Hi Nalini,

For your leakage estimate on the 1.5 nm graphene ribbon, don't reuse the effective mass of the 3 nm one. The full lattice band structure can wait until you have a reliable gap. The plot compares the two ribbons at the same field, 1 MV/cm. $N$ counts the carbon dimer lines across the width, so $N=25$ is the wide ribbon and $N=13$ the narrow one. The area under each curve is the exponent $S$ in the tunnelling probability $T=e^{-S}$, and each grey square's worth of area costs a factor $e$.

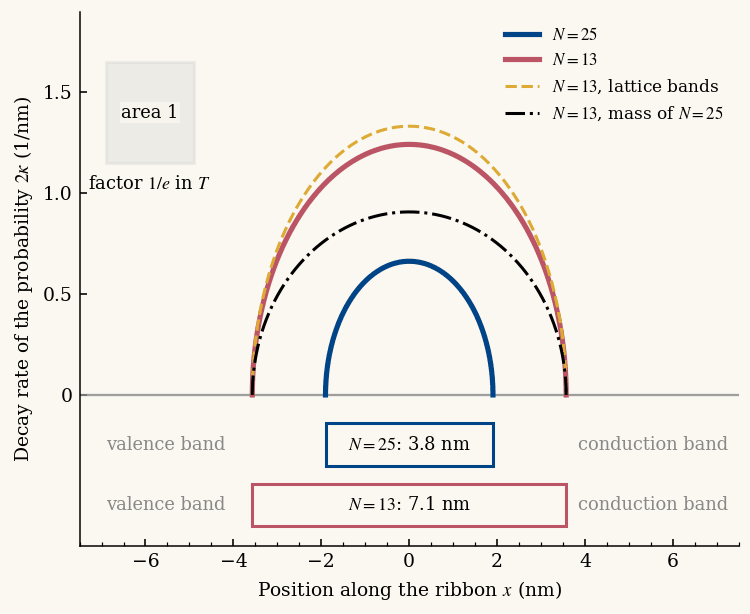

**Large: the narrowing itself.** Going from the blue curve to the solid red one, the base and the height grow by the same ratio. A larger gap takes a longer stretch of ribbon to cross, and the wave also decays faster inside it. The area therefore grows as the gap squared, which adds five grey squares here: $T$ drops by a factor of about 150.

**Worth correcting: the mass.** The black dash-dotted curve is the narrow ribbon with the wide ribbon's mass. It has the right length but too little decay, because in these ribbons the mass grows with the gap. To size the error, read the vertical distance between the black and solid red peaks and multiply by 5.6 nm (a half-ellipse has area $\pi/4$ × base × height, and the base is 7.1 nm). You should get just under two squares, so your current would come out six to seven times too high.

**Small at this gap and field: the lattice bands.** Do the same with the yellow dashed peak and the red one. That is about half a square, or a factor of 1.7 in $T$.

This ranking holds at other fields, but the factors change. Doubling the field halves every base and leaves the heights alone, so all the areas halve. Halving the field doubles them. The lattice correction stays at 7 % of the red area, so it reaches a full square when that area reaches about 14 squares. With the gap drawn here, that happens at 0.5 MV/cm.

The input to spend your time on is the gap. These curves use simple tight-binding gaps for ideal ribbons, and electron interactions can double the gap or more in ribbons this narrow. At unchanged band velocity, a doubled gap would turn the red curve's seven squares into 28, and even a 7 % correction would then be two squares. The velocity probably rises too, which brings the area down again. So settle the gap and velocity first, then use the resulting area to judge whether the lattice bands are worth including. If you have a gap for your ribbon in its actual surroundings, send it over before we settle on a current.

Best,
Mateus